# Probability of an acid-free voxel under clustered generation

Dear colleague,

A resist voxel stays without acid when none of the photons absorbed in it makes an acid there. The probability of this depends on how the acids are shared out among the photons, and not on their mean number alone. The seven problems below derive that probability step by step. The last one evaluates it for your EUV exposure, with a mean of 8 absorbed photons per voxel and a geometric yield of mean 3 acids per photon.

These premises hold throughout:

- The number $K$ of photons absorbed in the voxel is Poisson distributed with mean $N>0$.
- Each absorbed photon produces $n$ acids in the voxel with probability $p_n$, where $n=0,1,2,\dots$ The yields of different photons are independent of each other and of $K$.
- The mean yield $m=\sum_n n\,p_n$ is finite, and $p_0<1$.
- The acid count $A$ is the sum of the yields of the $K$ photons. Acids made by photons absorbed outside the voxel, and any loss or motion of acid after its generation, are left out of the model.

I call a voxel *empty* if $A=0$, and a photon *productive* if it makes at least one acid in the voxel.

## Problem 1. The yield of one photon

Let the yield be geometric and start at zero, $p_n=(1-r)\,r^n$ for $n=0,1,2,\dots$ with $0<r<1$. Show that the probabilities add up to one, and express $r$ and $p_0$ through the mean yield $m$.

**Solution.** The geometric series gives $\sum_{n\ge0} r^n = 1/(1-r)$, so the probabilities add up to one.

For the mean, set $S=\sum_{n\ge 0} n\,r^n$. Multiplication by $r$ shifts each term by one place, and subtraction leaves

$$S-rS=\sum_{n\ge1} r^n=\frac{r}{1-r},\qquad S=\frac{r}{(1-r)^2}.$$

The mean yield is therefore $m=(1-r)S=r/(1-r)$. Solving for $r$ gives

$$r=\frac{m}{1+m},\qquad p_0=1-r=\frac{1}{1+m}.$$

A photon can thus fail to make any acid even if the mean yield is well above one. The convention matters here: a geometric law that starts at $n=1$ has $p_0=0$, whatever its mean. I use the law that starts at zero unless I say otherwise.

## Problem 2. A known number of photons

Suppose you know that $k$ photons were absorbed in the voxel. Find the probability that it is empty, for a general yield distribution.

**Solution.** Yields cannot be negative, so their sum vanishes if and only if each of them vanishes. One photon has zero yield with probability $p_0$, and the yields are independent. The probabilities multiply:

$$P(A=0\mid K=k)=p_0^{\,k}.$$

For $k=0$ this equals one, as it must, because a voxel without photons has no acid in this model. The formula contains $p_0$ and no other property of the yield distribution. How many acids a productive photon makes has no influence on whether the voxel is empty.

## Problem 3. Averaging over photon shot noise

The photon number is not known but Poisson distributed with mean $N$. Find the probability $P_0=P(A=0)$ of an empty voxel.

**Solution.** Weight the result of Problem 2 with the Poisson probabilities and sum over $k$:

$$P_0=\sum_{k=0}^{\infty} e^{-N}\frac{N^k}{k!}\,p_0^{\,k}
=e^{-N}\sum_{k=0}^{\infty}\frac{(Np_0)^k}{k!}
=e^{-N}e^{Np_0}.$$

The last step is the exponential series. Hence

$$\boxed{P_0=e^{-N(1-p_0)}}$$

The exponent is the mean number of productive photons, since each of the $N$ photons absorbed on average is productive with probability $1-p_0$.

If $p_0=0$, every absorbed photon makes acid, and $P_0=e^{-N}$ is the probability that no photon was absorbed. For $p_0>0$ the probability of an empty voxel is larger than $e^{-N}$ by the factor $e^{Np_0}$. This factor accounts for voxels that absorbed light and got no acid from it.

## Problem 4. What an empty voxel has absorbed

Split the absorbed photons into $J$ productive and $U$ unproductive ones. Find their joint distribution. Then find how many photons an empty voxel has absorbed.

**Solution.** To have $J=j$ and $U=u$, the voxel must absorb $j+u$ photons, of which $j$ are productive. With the binomial probability for the second condition,

$$P(J=j,U=u)=e^{-N}\frac{N^{j+u}}{(j+u)!}\cdot\frac{(j+u)!}{j!\,u!}\,(1-p_0)^j p_0^{\,u}.$$

The factorials of $j+u$ cancel. Writing $e^{-N}=e^{-N(1-p_0)}e^{-Np_0}$ and sorting the factors gives

$$P(J=j,U=u)=\left[e^{-N(1-p_0)}\frac{\big(N(1-p_0)\big)^j}{j!}\right]\left[e^{-Np_0}\frac{(Np_0)^u}{u!}\right].$$

The joint probability is a product of two Poisson probabilities. So $J$ and $U$ are independent Poisson variables with means $N(1-p_0)$ and $Np_0$.

An empty voxel is one with $J=0$. The first bracket at $j=0$ returns $P_0=e^{-N(1-p_0)}$, which confirms Problem 3 by a second route.

Since $U$ is independent of $J$, the condition $J=0$ does not change its distribution. The number of photons absorbed in an empty voxel is therefore Poisson with mean $Np_0$. It follows that

$$P(K\ge1\mid A=0)=1-e^{-Np_0}.$$

This is the fraction of empty voxels, over many exposures, that did absorb light.

## Problem 5. Comparison with independent acids

In a model of independent acids, the acid count is itself Poisson with the same mean $Nm$. Show that its probability of an empty voxel is never above $P_0$, and find when the two agree. Then express the difference through the mean yield of a productive photon.

**Solution.** The mean acid count in the clustered model is $Nm$, because $N$ photons are absorbed on average and each makes $m$ acids on average, independently of $K$. A Poisson count with this mean vanishes with probability

$$P_{\mathrm{ind}}=e^{-Nm}.$$

To compare the exponents, write $m=\sum_{n\ge1}n\,p_n$ and $1-p_0=\sum_{n\ge1}p_n$. Their difference is

$$m-(1-p_0)=\sum_{n\ge2}(n-1)\,p_n\ \ge\ 0.$$

The term with $n=1$ has dropped out, and no remaining term is negative. Therefore

$$\frac{P_0}{P_{\mathrm{ind}}}=\exp\Big[N\sum_{n\ge2}(n-1)\,p_n\Big]\ \ge\ 1.$$

Equality holds if and only if $p_n=0$ for all $n\ge2$, that is, if no photon makes more than one acid. In that case the acid count equals $J$, which Problem 4 showed to be Poisson, so the two models coincide.

The sum has a direct reading. The first acid of a productive photon already rescues the voxel from being empty. The other $n-1$ acids raise the mean count but do nothing further for this purpose. The exponent of the ratio is the mean number of these surplus acids per voxel.

Now let $c$ be the mean yield of a productive photon. Conditioning on $n\ge1$ gives

$$c=\frac{\sum_{n\ge1}n\,p_n}{\sum_{n\ge1}p_n}=\frac{m}{1-p_0}\ \ge\ 1,
\qquad P_0=e^{-Nm/c}.$$

For the purpose of empty voxels, $Nm$ clustered acids are worth $Nm/c$ independent ones. If you know the mean acid count and the empty fraction $P_0$ within this model, their combination $c=Nm/\ln(1/P_0)$ gives the cluster size.

## Problem 6. Geometric yield: more acids or more photons?

Insert the geometric yield of Problem 1. Examine (a) a rising yield at fixed photon number, (b) a rising yield at fixed mean acid count $B=Nm$, and (c) the photon number needed to have on average one empty voxel among $V>1$ equivalent voxels.

**Solution.** With $p_0=1/(1+m)$ we have $1-p_0=m/(1+m)$, so

$$P_0=\exp\left(-\frac{Nm}{1+m}\right),\qquad c=1+m.$$

**(a)** At fixed $N$ the fraction $m/(1+m)$ rises with $m$ and tends to one. The probability $P_0$ falls with rising yield, but it approaches the floor

$$\lim_{m\to\infty}P_0=e^{-N}.$$

This floor is the probability of absorbing no photon. A higher acid yield cannot remove it, while $P_{\mathrm{ind}}=e^{-Nm}$ would tend to zero.

**(b)** At fixed $B$ the photon number is $N=B/m$, and

$$P_0=e^{-B/(1+m)},\qquad \frac{dP_0}{dm}=\frac{B}{(1+m)^2}\,e^{-B/(1+m)}>0.$$

Making the same mean number of acids from fewer photons thus raises the probability of an empty voxel. In the opposite limit $m\to0$, the result tends to $e^{-B}$, the value for independent acids.

The mean yield $m$ is varied in the figure, once at a fixed photon number $N=$ 8 and once at a fixed mean acid count $B=$ 24. With $N$ fixed, $P_0$ falls towards the floor $e^{-N}$; with $B$ fixed, it rises from the value $e^{-B}$ for independent acids. The curves cross at $m=B/N=$ 3, where both describe the same exposure.

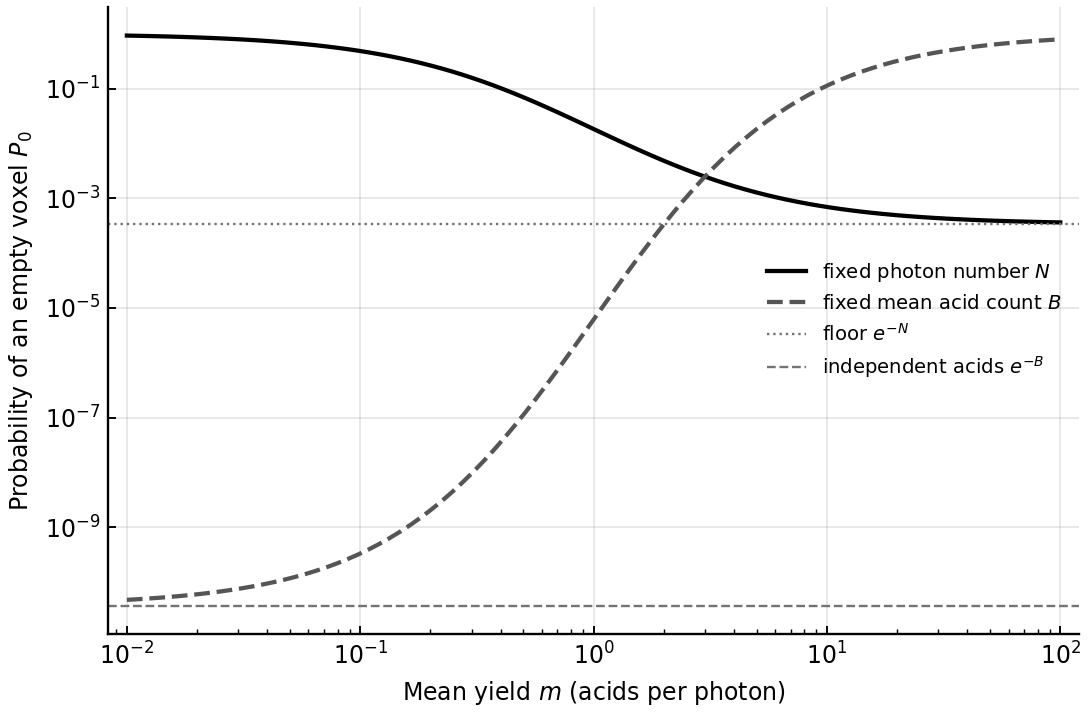

**(c)** The expected number of empty voxels is $VP_0$, by linearity of the mean; the voxels need not be independent of each other. Setting $VP_0=1$ and taking the logarithm gives

$$N_{\mathrm{cl}}=\frac{1+m}{m}\,\ln V.$$

The same demand on independent acids, $Ve^{-Nm}=1$, gives $N_{\mathrm{ind}}=(\ln V)/m$. The ratio is

$$\frac{N_{\mathrm{cl}}}{N_{\mathrm{ind}}}=1+m=c.$$

If the mean absorbed number is proportional to the dose, and the yield does not depend on the dose, then the required doses have this ratio too.

## Problem 7. Your EUV exposure

Take $N=$ 8 and a geometric yield, starting at zero, with $m=$ 3. Find the probability of an empty voxel and compare it with independent acids. Determine how many empty voxels to expect among 10⁶, what they have absorbed, and which photon number would reduce the expected number to one. Finally, compare other ways to make the same mean number of acids.

**Solution.** Problem 1 gives the probability that a photon makes no acid, $p_0=$ 0.250. The mean number of productive photons per voxel is $N(1-p_0)=$ 6. The boxed result of Problem 3 then yields

$P_0=e^{-N(1-p_0)}=$ 0.00248.

The mean acid count is $Nm=$ 24. Independent acids with this mean would give

$P_{\mathrm{ind}}=e^{-Nm}=$ 3.78 × 10⁻¹¹.

Clustering raises the probability of an empty voxel by a factor of 6.57 × 10⁷. A productive photon makes $c=$ 4 acids on average, so the clustered acids protect the voxel as well as 6 independent ones would.

**Expected number of empty voxels.** Among 10⁶ equivalent voxels, the clustered model predicts a mean of 2480 empty ones. The model of independent acids predicts a mean of 3.78 × 10⁻⁵.

**What the empty voxels absorbed.** By Problem 4, the photon number in an empty voxel is Poisson with mean $Np_0=$ 2. The probability that an empty voxel absorbed at least one photon is 0.865. More than half of the empty voxels therefore have absorbed light without gaining an acid. The probability that a voxel absorbs no photon at all is $e^{-N}=$ 3.35 × 10⁻⁴, which is the floor of Problem 6(a).

**Photon number for one expected empty voxel.** Keep $m$ fixed and set $V=$ 10⁶. Problem 6(c) requires a mean of $N_{\mathrm{cl}}=$ 18.4 absorbed photons per voxel. Independent acids would need $N_{\mathrm{ind}}=$ 4.61. A dose chosen from the independent model would thus be too low by a factor of 4, under the proportionality stated in Problem 6(c).

**The same acids from other photon numbers.** Each row below has the mean acid count $Nm=$ 24 and a geometric yield that starts at zero. The probability follows from Problem 6(b).

| Mean yield $m$ | Mean photon number $N$ | Probability $P_0$ |
|---|---|---|
| 1 | 24 | 6.14 × 10⁻⁶ |
| 2 | 12 | 3.35 × 10⁻⁴ |
| 3 | 8 | 0.00248 |
| 5 | 4.8 | 0.0183 |

The mean acid count is the same in all four rows, so a measurement of that mean cannot tell them apart. The empty fraction can.

**The convention for the yield.** If your geometric law starts at one acid instead of zero, with the same mean, then $p_0=0$ and the probability of an empty voxel becomes $e^{-N}=$ 3.35 × 10⁻⁴. This is smaller than the value for the law starting at zero by a factor of $e^{N/(1+m)}=$ 7.39. The mean yield alone therefore does not fix the answer: you also need the probability that an absorbed photon makes no acid in the voxel.